\section{Thermal conductivity of an organosilicate dielectric with spherical air pores}

A porous organosilicate film is modelled as a solid skeleton, the matrix, that holds spherical air pores. The matrix has conductivity $k_m$, the pore gas has conductivity $k_p$, and the pores fill the volume fraction $f$, with $0<f<1$. Maxwell's formula gives the conductivity $k_{\mathrm{eff}}$ of the homogeneous medium that replaces this mixture:
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=\frac{k_p+2k_m+2f(k_p-k_m)}{k_p+2k_m-f(k_p-k_m)} .
\label{eq:maxwell}
\end{equation}
Two derivations follow. The first adds up the far fields of non-interacting pores. The second grows a shell of matrix around one pore and follows the conductivity of the growing ball through a differential equation.

\subsection{Premises and conventions common to both routes}

Heat flow is steady and free of sources. Fourier's law $\mathbf q=-k\nabla T$ holds in each phase with a constant, isotropic $k>0$, so $\nabla^2T=0$ inside each phase. At a pore surface, the temperature and the normal heat flux are continuous. The imposed temperature gradient has magnitude $G$ and points along $z$, so the undisturbed temperature is $T=Gz=Gr\cos\theta$, measured from its value at the origin. The contrast between the phases enters through
\begin{equation}
\beta=\frac{k_p-k_m}{k_p+2k_m},
\label{eq:beta}
\end{equation}
which is negative for pores that conduct less than the matrix.

\section{Route 1: far field of a cloud of pores}

\subsection{One pore}

Place one pore of radius $a$ at the origin of an infinite matrix. A temperature of the form $g(r)\cos\theta$ satisfies Laplace's equation if
\begin{equation}
\frac{d}{dr}\left(r^2\frac{dg}{dr}\right)=2g ,
\label{eq:radial}
\end{equation}
whose two solutions are $r$ and $r^{-2}$. The temperature must stay finite at the centre and approach $Gr\cos\theta$ far away, which suggests
\begin{equation}
T_{\mathrm{in}}=Ar\cos\theta,\qquad
T_{\mathrm{out}}=\left(Gr+\frac{B}{r^2}\right)\cos\theta .
\end{equation}
Continuity of temperature and of normal flux at $r=a$ requires
\begin{equation}
A=G+\frac{B}{a^3},\qquad
k_pA=k_m\left(G-\frac{2B}{a^3}\right).
\end{equation}
Inserting the first condition into the second gives $(k_p+2k_m)B/a^3=-(k_p-k_m)G$, and therefore
\begin{equation}
B=-\beta Ga^3,\qquad A=\frac{3k_m}{k_p+2k_m}\,G .
\label{eq:single}
\end{equation}
This temperature meets every condition of the problem, and the uniqueness theorem for Laplace's equation makes it the solution. The pore thus adds to the imposed temperature the disturbance $-\beta Ga^3\cos\theta/r^2$.

\subsection{Many pores}

Now put pores of radii $a_i$ inside an imaginary sphere of radius $R_c$, with matrix material between them and outside. Their volume fraction in this sphere is
\begin{equation}
f=\frac{\sum_i a_i^3}{R_c^3}.
\end{equation}
The premise of this route is that the pores do not interact: each responds to the imposed gradient $G$ as if it were alone. Their disturbances then add. At a distance $r\gg R_c$ from the centre of the cloud, the displacement of a pore from that centre changes its disturbance by a relative amount of order $R_c/r$. The leading far field of the cloud is therefore
\begin{equation}
\delta T_{\mathrm{cloud}}=-\beta G\,\frac{\sum_i a_i^3}{r^2}\cos\theta
=-f\beta\,\frac{GR_c^3}{r^2}\cos\theta .
\label{eq:cloud}
\end{equation}

Replace the contents of the imaginary sphere by a homogeneous material of conductivity $k_{\mathrm{eff}}$. Equation~\eqref{eq:single}, with $a$ replaced by $R_c$ and $k_p$ by $k_{\mathrm{eff}}$, gives its disturbance:
\begin{equation}
\delta T_{\mathrm{hom}}=-\frac{k_{\mathrm{eff}}-k_m}{k_{\mathrm{eff}}+2k_m}\,
\frac{GR_c^3}{r^2}\cos\theta .
\end{equation}
The effective conductivity is defined here by equality of the two far fields, so
\begin{equation}
\frac{k_{\mathrm{eff}}-k_m}{k_{\mathrm{eff}}+2k_m}=f\beta .
\label{eq:match}
\end{equation}
Collecting the terms in $k_{\mathrm{eff}}$ gives $k_{\mathrm{eff}}(1-f\beta)=k_m(1+2f\beta)$, or
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=\frac{1+2f\beta}{1-f\beta}.
\label{eq:short}
\end{equation}
Multiplying numerator and denominator by $k_p+2k_m$ yields equation~\eqref{eq:maxwell}.

\section{Route 2: growing a shell around one pore}

\subsection{A conductivity that depends on radius}

Take a ball with a pore of radius $a$ at its centre and a concentric matrix shell out to radius $b$. Write its temperature as $g(r)\cos\theta$ and define
\begin{equation}
K(r)=k(r)\,\frac{r\,g'(r)}{g(r)},
\label{eq:K}
\end{equation}
where $k(r)$ is the local conductivity. For a homogeneous ball, $g$ is proportional to $r$ and $K$ equals its conductivity. For a layered ball, $K(r)$ is the conductivity of the homogeneous ball of radius $r$ that draws the same surface flux at the same surface temperature. Since $g$ and $kg'$ are continuous at the pore surface, $K$ is continuous there, and its starting value is $K(a)=k_p$.

In the shell, $k=k_m$. Differentiating equation~\eqref{eq:K} gives
\begin{equation}
r\frac{dK}{dr}=k_m\left[\frac{rg'}{g}+\frac{r^2g''}{g}-\left(\frac{rg'}{g}\right)^2\right].
\end{equation}
Equation~\eqref{eq:radial} supplies $r^2g''=2g-2rg'$. With $rg'/g=K/k_m$, the result is
\begin{equation}
r\frac{dK}{dr}=2k_m-K-\frac{K^2}{k_m}
=-\frac{(K-k_m)(K+2k_m)}{k_m}.
\label{eq:riccati}
\end{equation}
Each added layer of matrix moves $K$ toward $k_m$. If $k_p=k_m$, then $K$ stays at $k_m$. Otherwise the variables separate:
\begin{equation}
\frac13\left(\frac1{K-k_m}-\frac1{K+2k_m}\right)dK=-\frac{dr}{r}.
\end{equation}
Integration from $a$, where $K=k_p$, to $b$ gives
\begin{equation}
\frac{K(b)-k_m}{K(b)+2k_m}
=\left(\frac ab\right)^3\frac{k_p-k_m}{k_p+2k_m}.
\label{eq:grown}
\end{equation}
The pore fraction of the ball is $f=(a/b)^3$. The right-hand side is then $f\beta$, and $K(b)$ has the value given by equation~\eqref{eq:maxwell}.

\subsection{From one ball to a film}

Write $K$ for $K(b)$. Begin with a homogeneous block of conductivity $K$ whose boundary is held at $T=Gz$. Cut out a ball of radius $b$ and insert the coated pore. By the definition of $K$, the insert accepts the surrounding temperature and flux without a change, so the field outside remains uniform. Repeat this with scaled copies of the coated pore, all with the same ratio $a/b$, until a fraction $\varphi$ of the block is left as the original material. The mean flux through the block is unchanged.

Now replace the leftover material by matrix, and call the block's new conductivity $k'$, defined by
\begin{equation}
\int k\,|\nabla T|^2\,dV=k'G^2V ,
\end{equation}
where $V$ is the volume of the block. Before this replacement, the leftover regions carried the gradient $G$ and a flux of magnitude $KG$. Dirichlet's principle, with the earlier temperature as trial field, gives an upper bound on $k'$. Thomson's principle, with the earlier flux as trial field, gives a lower bound:
\begin{equation}
K+\varphi\,\frac{K}{k_m}(k_m-K)\;\le\;k'\;\le\;K+\varphi\,(k_m-K).
\end{equation}
By Vitali's covering theorem, balls of sufficiently varied sizes can make $\varphi$ as small as desired. Both bounds then tend to $K$, so a block filled with coated pores has $k_{\mathrm{eff}}=K$. This completes the second derivation.

\section{Limits and a worked film}

At fixed $f$, very conductive fillers and non-conducting pores give
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}\to\frac{1+2f}{1-f}\quad(k_p\to\infty),
\qquad
\frac{k_{\mathrm{eff}}}{k_m}\to\frac{2(1-f)}{2+f}\quad(k_p\to0).
\label{eq:limits}
\end{equation}
For small $f$, equation~\eqref{eq:short} can be split into a linear part and a remainder:
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=1+3f\beta+\frac{3f^2\beta^2}{1-f\beta}.
\label{eq:linear}
\end{equation}
For pores with $k_p<k_m$ the remainder is positive, so the linear estimate lies below Maxwell's value.

Consider a model film with an assumed matrix conductivity of 0.30 W/(m\,K) and an assumed pore-gas conductivity of 0.02 W/(m\,K). These parameters give $\beta$ = −0.452. The table compares the full formula, its linear part and the limit of non-conducting pores. Conductivities are in W/(m\,K).

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ & Maxwell & Linear part & Maxwell, $k_p\to0$\\
\hline
0.05 & 0.280 & 0.280 & 0.278\\
0.10 & 0.261 & 0.259 & 0.257\\
0.15 & 0.243 & 0.239 & 0.237\\
\hline
\end{tabular}
\end{center}

Let the film be 200 nm thick, with pores and pore spacings much smaller than this thickness. A heat flux of 10 W/mm$^2$ crosses it. At $f$ = 0.10, the temperature drop $qt/k_{\mathrm{eff}}$ is 7.66 K, compared with 6.67 K for a pore-free film of the same thickness $t$.

The plot below extends the comparison in the table to larger pore fractions, with $k_m$ = 0.30 W/(m\,K) throughout and $k_p$ = 0.02 W/(m\,K) for the full formula and its linear part. At small $f$ the three curves nearly coincide. At large $f$ the linear part falls far below Maxwell's value, while the limit of non-conducting pores stays much closer to it.

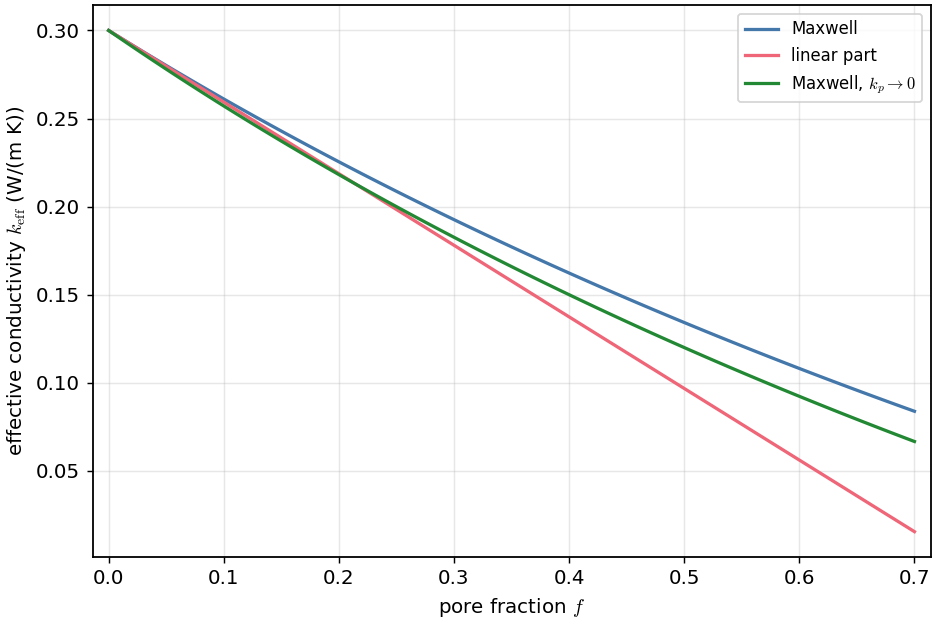

The influence of the pore gas follows by differentiating equation~\eqref{eq:maxwell}:
\begin{equation}
\frac{\partial k_{\mathrm{eff}}}{\partial k_p}
=\frac{9fk_m^2}{\left[k_p+2k_m-f(k_p-k_m)\right]^2}.
\label{eq:slope}
\end{equation}
At $f$ = 0.10 this slope is 0.193. A small error in the assumed $k_p$ therefore enters $k_{\mathrm{eff}}$ multiplied by this number.

The formula can also be solved for the porosity. Equation~\eqref{eq:match} gives
\begin{equation}
f=\frac{(k_{\mathrm{eff}}-k_m)(k_p+2k_m)}{(k_{\mathrm{eff}}+2k_m)(k_p-k_m)} .
\label{eq:inverse}
\end{equation}
If the model film must keep a conductivity of 0.27 W/(m\,K), its pore fraction is 0.0764.

\section{What each route assumes}

\textbf{Route 1} assumes that every pore sees the imposed gradient $G$. The pores may have different radii, and their positions inside the cloud drop out of the leading far field. To see what this premise omits, consider a neighbour of equal radius at distance $d$ along $z$. Its disturbance changes the local gradient by
\begin{equation}
\frac{\delta G}{G}=2\beta\left(\frac ad\right)^3=\frac{3f\beta}{2\pi},
\label{eq:neighbour}
\end{equation}
where the second equality takes one pore per volume $d^3$, so that $f=4\pi a^3/(3d^3)$. The sum of the pore disturbances is itself proportional to $f$. A change of this kind can therefore alter $k_{\mathrm{eff}}/k_m$ at order $f^2$. The quadratic and higher terms of Maxwell's formula rest on the premise of non-interaction.

\textbf{Route 2} does not assume that the pores are far apart or respond independently. It assumes a particular geometry instead: each pore sits at the centre of its own matrix shell, every coated pore has the same ratio $a/b$, and the coated pores have sizes that fill the block. It also requires the same $k_p$ in pores of every size. For this geometry the derivation holds throughout $0<f<1$.

\textbf{Both routes} assume Fourier conduction in each phase and a continuous temperature at the pore surface. For a film with another pore arrangement, the second derivation does not apply as it stands, and use of equation~\eqref{eq:maxwell} rests on the non-interaction premise of the first.